Dear colleague,

In a bound lepton–antilepton pair, the exchange of one Z boson shifts the ground-state hyperfine splitting by

$$\Delta E_Z=-\frac{3\,G_F\,mM}{4\sqrt2\,\pi\alpha}\,E_F .$$

Here $m$ is the lepton mass and $M$ the antilepton mass. For muonium they belong to $e^-$ and $\mu^+$. For true muonium, $\mu^-\mu^+$, set $M=m$ and add the annihilation channel, which is calculated separately below.

## Conventions and common starting point

I use $\hbar=c=1$, metric $(+,-,-,-)$, and $\Delta E=E(S=1)-E(S=0)$. With $m_r=mM/(m+M)$, the Coulomb ground state and the Fermi energy from photon exchange are

$$|\psi(0)|^2=\frac{(\alpha m_r)^3}{\pi},\qquad E_F=\frac{8\alpha^4m_r^3}{3mM}.$$

The Z field couples through

$$\mathcal L_{\rm int}=-\kappa Z_\lambda J^\lambda,\qquad J^\lambda=\sum_f\bar f\gamma^\lambda(g_V-g_A\gamma_5)f,\qquad \kappa=\frac{g}{2\cos\theta_W}.$$

For charged leptons $g_A=-\tfrac12$ and $g_V=-\tfrac12+2\sin^2\theta_W$. The tree relations $M_W=M_Z\cos\theta_W$ and $G_F/\sqrt2=g^2/(8M_W^2)$ give

$$\frac{\kappa^2}{M_Z^2}=\sqrt2\,G_F,\qquad \frac{\kappa^2g_A^2}{M_Z^2}=\frac{G_F}{2\sqrt2}.$$

The mixing angle has dropped out of the axial–axial strength.

At leading order in momentum over lepton mass, a vector current in the exchange channel has a time component alone, so the vector–vector term does not depend on spin. The vector–axial terms are odd under parity and have zero expectation value in a state of definite parity. The exchange contribution to the splitting is therefore axial–axial.

## First derivation: the static field of two spins

For a lepton at rest, $\bar u\gamma^i\gamma_5u$ becomes $\sigma^i$, and the time component vanishes. The axial current is even under charge conjugation, so an antilepton at rest has the same source, expressed in its own spin. Each particle contributes

$$\mathbf J_a(\mathbf r)=-g_A\boldsymbol\sigma_a\,\delta^3(\mathbf r-\mathbf r_a).$$

For static spatial sources the Lagrangian density is

$$\mathcal L=-\tfrac12(\nabla\times\mathbf Z)^2-\tfrac12M_Z^2\mathbf Z^2+\kappa\,\mathbf Z\cdot\mathbf J .$$

Its field equation in momentum space is

$$(q^2+M_Z^2)\mathbf Z-\mathbf q(\mathbf q\cdot\mathbf Z)=\kappa\mathbf J.$$

Taking the scalar product with $\mathbf q$ gives $M_Z^2\,\mathbf q\cdot\mathbf Z=\kappa\,\mathbf q\cdot\mathbf J$, hence

$$\mathbf Z=\frac{\kappa}{q^2+M_Z^2}\left[\mathbf J+\frac{\mathbf q(\mathbf q\cdot\mathbf J)}{M_Z^2}\right].$$

On this solution the static energy is $-\tfrac12\kappa\int\mathbf Z\cdot\mathbf J\,d^3r$. The two equal cross terms between the particles cancel the factor $\tfrac12$, and the interaction is

$$V(\mathbf q)=-\frac{\kappa^2g_A^2}{q^2+M_Z^2}\left[\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2+\frac{(\boldsymbol\sigma_1\cdot\mathbf q)(\boldsymbol\sigma_2\cdot\mathbf q)}{M_Z^2}\right].$$

In an S state, the angular average replaces $q^iq^j$ by $q^2\delta^{ij}/3$. Splitting the resulting fraction gives

$$\frac{1+q^2/(3M_Z^2)}{q^2+M_Z^2}=\frac{1}{3M_Z^2}+\frac23\,\frac{1}{q^2+M_Z^2}.$$

In position space the effective S-state potential is thus

$$V(r)=-\kappa^2g_A^2\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\left[\frac{\delta^3(\mathbf r)}{3M_Z^2}+\frac23\frac{e^{-M_Zr}}{4\pi r}\right].$$

With $\gamma=\alpha m_r$ and $|\psi(r)|^2=|\psi(0)|^2e^{-2\gamma r}$, the Yukawa integral is

$$\int|\psi(r)|^2\frac{e^{-M_Zr}}{4\pi r}\,d^3r=\frac{|\psi(0)|^2}{(M_Z+2\gamma)^2}.$$

The expectation value of the square bracket is therefore

$$\frac{|\psi(0)|^2}{M_Z^2}\left[\frac13+\frac{2}{3(1+2\gamma/M_Z)^2}\right]\longrightarrow\frac{|\psi(0)|^2}{M_Z^2}\qquad(\gamma/M_Z\to0).$$

The operator $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ equals $1$ in the triplet and $-3$ in the singlet. Their difference is 4, so

$$\Delta E_Z=-\frac{G_F}{2\sqrt2}\,4|\psi(0)|^2=-\sqrt2\,G_F|\psi(0)|^2.$$

The definition of $E_F$ gives $(\alpha m_r)^3=3mM E_F/(8\alpha)$. Substitution yields the formula at the head of this letter.

## Second derivation: rearranging the contact operator

This route uses neither a spin potential nor the charge-conjugation rule. Let $\psi$ be the field of the lepton and $\Psi$ the field whose antiparticle is bound to it. For momenta far below $M_Z$, eliminating the Z field gives the axial–axial Hamiltonian density

$$\mathcal H_{AA}=\frac{G_F}{2\sqrt2}\,(\bar\psi\gamma^\lambda\gamma_5\psi)(\bar\Psi\gamma_\lambda\gamma_5\Psi).$$

The Fierz identity for normal-ordered, anticommuting fields regroups the operator:

$$\begin{aligned}
(\bar\psi\gamma^\lambda\gamma_5\psi)(\bar\Psi\gamma_\lambda\gamma_5\Psi)={}&(\bar\psi\Psi)(\bar\Psi\psi)+\tfrac12(\bar\psi\gamma^\lambda\Psi)(\bar\Psi\gamma_\lambda\psi)\\
&+\tfrac12(\bar\psi\gamma^\lambda\gamma_5\Psi)(\bar\Psi\gamma_\lambda\gamma_5\psi)-(\bar\psi\gamma_5\Psi)(\bar\Psi\gamma_5\psi).
\end{aligned}$$

The identity for the Dirac matrices alone has all four signs reversed. The exchange of anticommuting fields supplies the remaining minus sign.

Each factor $\bar\Psi\Gamma\psi$ now removes the whole pair, and its partner restores it. With rest-frame spinors and a normalised spin state, the nonzero amplitudes are, up to a phase,

- triplet with polarisation $\boldsymbol\epsilon$: $\langle0|\bar\Psi\gamma^i\psi|B\rangle=\sqrt2\,\psi(0)\,\epsilon^i$;
- singlet: $\langle0|\bar\Psi\gamma^0\gamma_5\psi|B\rangle=\sqrt2\,\psi(0)$;
- singlet: $\langle0|\bar\Psi\gamma_5\psi|B\rangle=\sqrt2\,\psi(0)$.

In the triplet, the vector term contributes with the minus sign of the spatial metric:

$$\tfrac12\,(-1)\,2|\psi(0)|^2=-|\psi(0)|^2.$$

In the singlet, the time component of the axial term gives $+|\psi(0)|^2$. Since $(\bar\Psi\gamma_5\psi)^\dagger=-\bar\psi\gamma_5\Psi$, the pseudoscalar term gives $+2|\psi(0)|^2$. The singlet total is $3|\psi(0)|^2$. Therefore

$$\Delta E_Z=\frac{G_F}{2\sqrt2}(-1-3)|\psi(0)|^2=-\sqrt2\,G_F|\psi(0)|^2=-\frac{3G_FmM}{4\sqrt2\,\pi\alpha}E_F.$$

The sign for an antiparticle now comes from the anticommutation of the fields, and it agrees with the first derivation.

## True muonium: the additional channel

With one flavour, the contact Hamiltonian density is $(G_F/\sqrt2)J_\lambda J^\lambda$. Two equal contractions scatter the muon at one current and the antimuon at the other. They reproduce the exchange result with $M=m$. Two further contractions annihilate and recreate the pair:

$$E_{\rm ann}=\sqrt2\,G_F\,\langle B|J^\lambda|0\rangle\langle0|J_\lambda|B\rangle.$$

The amplitudes above give $-2\sqrt2\,G_Fg_V^2|\psi(0)|^2$ for the triplet and $+2\sqrt2\,G_Fg_A^2|\psi(0)|^2$ for the singlet. Hence

$$\Delta E_{\rm ann}=-2\sqrt2\,G_F(g_V^2+g_A^2)|\psi(0)|^2
=\frac{1+(1-4\sin^2\theta_W)^2}{2}\,\Delta E_Z .$$

Independence of the mixing angle thus belongs to the exchange channel, while the annihilation channel depends on the angle through $g_V$.

For numbers I take an assumed muon-to-electron mass ratio of 207, an assumed $G_F$ of 1.17 × 10⁻²³ $\mathrm{eV}^{-2}$ and an assumed $\sin^2\theta_W$ of 0.23. The results are those of the model with these parameters.

The exchange shift of true muonium stays level as the mixing angle varies, while the annihilation shift is weakest at $\sin^2\theta_W=1/4$, where it is half the exchange shift. Both are plotted as $\Delta E/h$ against $\sin^2\theta_W$, with the mass ratio and $G_F$ held at the values above; the vertical line marks the assumed $\sin^2\theta_W$ of 0.23.

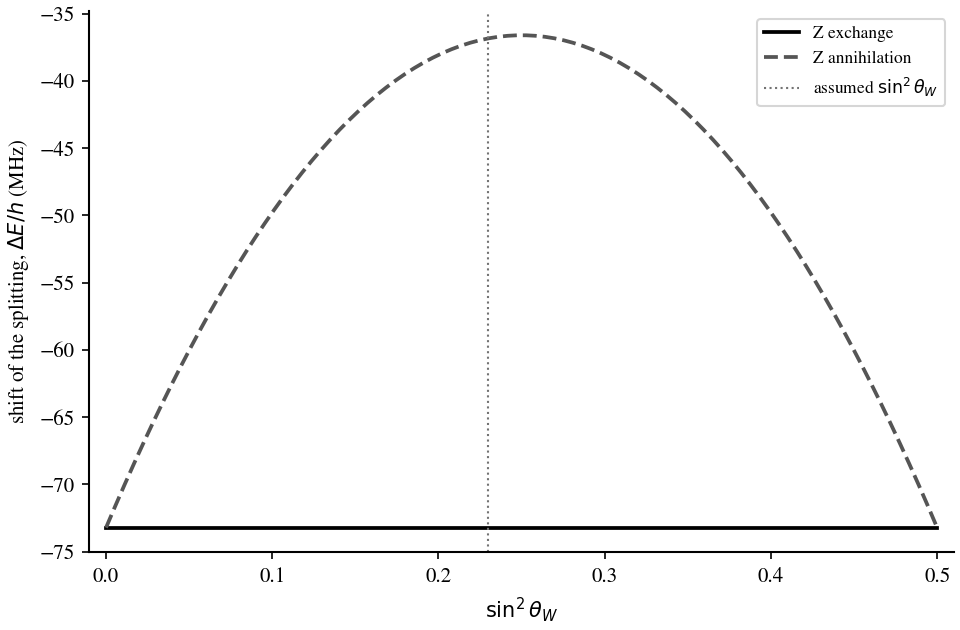

| Quantity | Muonium | True muonium |
|---|---:|---:|
| $E_F/h$ | 4450 MHz | 24.2 THz |
| Z exchange, $\Delta E_Z/h$ | −65.1 Hz | −73.2 MHz |
| $\lvert\Delta E_Z\rvert/E_F$ | 1.46 × 10⁻⁸ | 3.03 × 10⁻⁶ |
| Z annihilation, $\Delta E_{\rm ann}/h$ | absent | −36.8 MHz |
| Sum of the Z channels | −65.1 Hz | −110 MHz |

## What each route assumes

Both routes assume tree-level Z coupling, the stated relation between $G_F$ and the boson masses, first-order perturbation theory, a nonrelativistic Coulomb 1S state, and leading order in momentum over lepton mass.

**The static-field route** also assumes sources at rest and uses the even charge-conjugation parity of the axial current. It keeps the range of the Z field until the limit $\gamma/M_Z\to0$ is taken.

**The rearrangement route** assumes the contact limit from the start. It uses normal-ordered anticommuting fields, the Fierz identity and rest-frame pair amplitudes.

**The annihilation addition** requires equal flavours and $4m^2\ll M_Z^2$, because the annihilating pair carries the squared four-momentum $4m^2$ at leading order.